## Appendix: Retention of displaced atoms in the square-root law

The square-root law of atomic peening contains the assumption that an atom driven into the film stays displaced while later ions strike the same region. This appendix replaces full retention by thermal relaxation in the spikes of later ions and applies the result to a model SiO₂-like film grown under O⁺ ions.

### Where retention enters

Let $j$ be the ion flux, $E$ the ion energy and $R$ the net flux of atoms that stay in the film, silicon and oxygen together, including incorporated ions. Tensile stress is positive. The linear-cascade premise is that each ion drives $p=a\sqrt E$ film atoms into displaced positions, with $a$ constant.

If all of them are retained, the displaced fraction of film atoms is

$$x_0=\frac{j}{R}\,a\sqrt E .$$

For $x_0\ll1$, let a displaced fraction $x$ give the unconstrained film an isotropic linear strain $sx$. A rigid substrate holds the total in-plane strain at zero, so the elastic in-plane strain is $-sx$. With a free surface and isotropic linear elasticity, the stress is $-Msx$, where $M=Y/(1-\nu_P)$ is the biaxial modulus, $Y$ Young's modulus and $\nu_P$ Poisson's ratio. Setting $K=sa$ gives

$$\sigma_0=-KM\frac{j}{R}\sqrt E .$$

Retention entered when $x_0$ was equated to the number of atoms displaced per atom deposited.

### Balance with relaxation

Let $\zeta$ be the number of film atoms per area between the surface and a given layer. During growth the layer is buried at the rate $d\zeta/dt=R$. Let $g(\zeta)$, normalised to $\int_0^\infty g\,d\zeta=1$, be the depth profile of the displacements.

Let $H$ be the number of atomic sites per ion at which a displaced atom, if present, would relax. Three premises are used: these sites have the same profile $g$, displaced atoms do not mix between layers, and each spike acts on atoms displaced by earlier ions. Then

$$R\frac{dx}{d\zeta}=j\,g(\zeta)\,(p-Hx),\qquad x(0)=0 .$$

With $G(\zeta)=\int_0^\zeta g\,d\zeta'$ as the variable, the profile drops out. Deep in the film, where $G=1$,

$$x=\frac{p}{H}\left(1-e^{-u}\right),\qquad u=\frac{jH}{R},$$

and therefore

$$\sigma=\sigma_0\,\frac{1-e^{-u}}{u}=\sigma_0\left(1-\frac u2+O(u^2)\right).$$

The factor $\tfrac12$ arises because a displaced atom created at $G$ meets the remaining fraction $1-G$ of the relaxation dose, and the mean of $1-G$ over all displaced atoms is $\tfrac12$.

The coefficient depends on the no-mixing premise. If the bombarded layer is instead fully mixed, with uniform $x$, its steady balance is $jp=jHx+Rx$. This gives $\sigma=\sigma_0/(1+u)$, whose first correction is $-u$.

### Relaxed sites per ion

Let the ion release its full energy $E$ as heat at a point in an unbounded medium with zero background temperature. The medium has atomic density $n_0$, heat capacity $3k_B$ per atom and constant thermal diffusivity $D$. The heat-conduction solution is

$$k_BT(r,t)=\frac{E}{3n_0(4\pi Dt)^{3/2}}\,e^{-r^2/4Dt}.$$

A displaced atom relaxes at the rate $\nu e^{-E_0/k_BT}$, with attempt frequency $\nu$ and barrier $E_0$. When the expected number of relaxation events per site is small, it equals the relaxation probability, and

$$H=n_0\nu\int_0^\infty dt\int_0^\infty 4\pi r^2\,e^{-E_0/k_BT(r,t)}\,dr .$$

Substitute $w=r/\sqrt{4Dt}$ and $\beta=3n_0E_0(4\pi Dt)^{3/2}/E$, so that $E_0/k_BT=\beta e^{w^2}$:

$$H=\frac{2n_0\nu}{3\pi^{3/2}D}\left(\frac{E}{3n_0E_0}\right)^{5/3}\int_0^\infty dw\,w^2\int_0^\infty d\beta\,\beta^{2/3}e^{-\beta e^{w^2}} .$$

The $\beta$ integral is $\Gamma(5/3)\,e^{-5w^2/3}$, and the remaining Gaussian integral is $\tfrac{\sqrt\pi}{4}(3/5)^{3/2}$. Hence

$$H=C\,\frac{\nu}{D\,n_0^{2/3}}\left(\frac{E}{E_0}\right)^{5/3},\qquad C=\frac{\Gamma(5/3)}{6\pi\,3^{1/6}\,5^{3/2}} .$$

The corrected law to first order is

$$\sigma=-KM\frac jR\sqrt E\left[1-\frac{C}{2}\,\frac{\nu}{D\,n_0^{2/3}}\,\frac jR\left(\frac{E}{E_0}\right)^{5/3}\right].$$

The relative correction contains neither $K$ nor $M$. It grows linearly with $j/R$ and as the five-thirds power of ion energy.

### Bound on the counting of sites

The expected number of events per site is largest at the spike centre, where the temperature is highest at every time:

$$m_0=\nu\int_0^\infty e^{-E_0/k_BT(0,t)}dt=\frac{\Gamma(5/3)}{4\pi}\,\frac{\nu}{D\,n_0^{2/3}}\left(\frac{E}{3E_0}\right)^{2/3}.$$

A site with $m$ expected events relaxes with probability $1-e^{-m}$, which lies between $m(1-m/2)$ and $m$. Since $m\le m_0$, the formula for $H$ overcounts by at most the fraction $m_0/2$ of its value.

### Size in the model oxide

The O⁺ energy is 100 eV and the flux ratio is $j/R=$ 0.2. The model oxide has an assumed atomic density of 7 × 10²⁸ m$^{-3}$, an assumed thermal diffusivity of 10⁻⁶ m$^2$/s, an assumed attempt frequency of 10¹³ s$^{-1}$ and an assumed relaxation barrier of 3 eV. The results belong to this model.

Each ion then relaxes $H=$ 0.725 sites, which gives $u=$ 0.145. The first correction lowers the compressive stress by 7.25 %. Allowing for the bound on overcounting, this first-order reduction lies between 6.49 % and 7.25 %. Full mixing of the layer would double it.

The table repeats the calculation at other energies with the flux ratio fixed. Its last two columns give the reduction from the full factor $(1-e^{-u})/u$ and the bound $m_0/2$.

| $E$ (eV) | $H$ | First-order reduction (%) | Full reduction (%) | $m_0/2$ (%) |
|---:|---:|---:|---:|---:|
| 50 | 0.228 | 2.28 | 2.25 | 6.63 |
| 100 | 0.725 | 7.25 | 6.91 | 10.5 |
| 200 | 2.30 | 23.0 | 19.9 | 16.7 |

The barrier enters as $E_0^{-5/3}$, so doubling it divides the first correction by 3.17.

Relaxation also changes the apparent energy exponent. At fixed $j/R$, $u\propto E^{5/3}$, and therefore

$$\frac{d\ln|\sigma|}{d\ln E}=\frac12-\frac{5u}{6}+O(u^2).$$

At 100 eV the first-order exponent is 0.379, compared with $\tfrac12$ for full retention. A power-law fit around this energy would thus return a smaller exponent even though the displacement rate in the model still follows $\sqrt E$.

The plot below shows the compressive stress against ion energy, in units of the full-retention stress at 100 eV, with $j/R=$ 0.2 and the model-oxide parameters held fixed and $H$ not corrected for overcounting. The curves with relaxation fall increasingly below the square-root law as the energy rises, and full mixing lowers the stress more than no mixing. The first-order law follows the full no-mixing result at low energy and drops below it towards 200 eV.

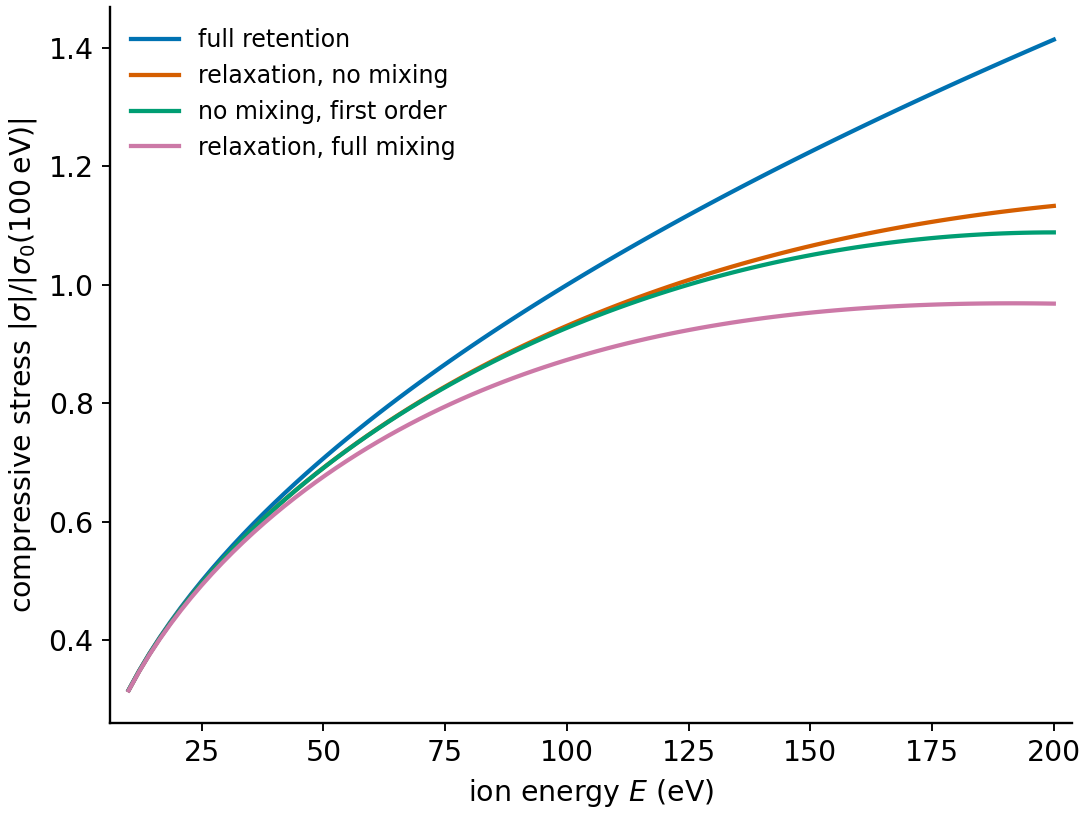

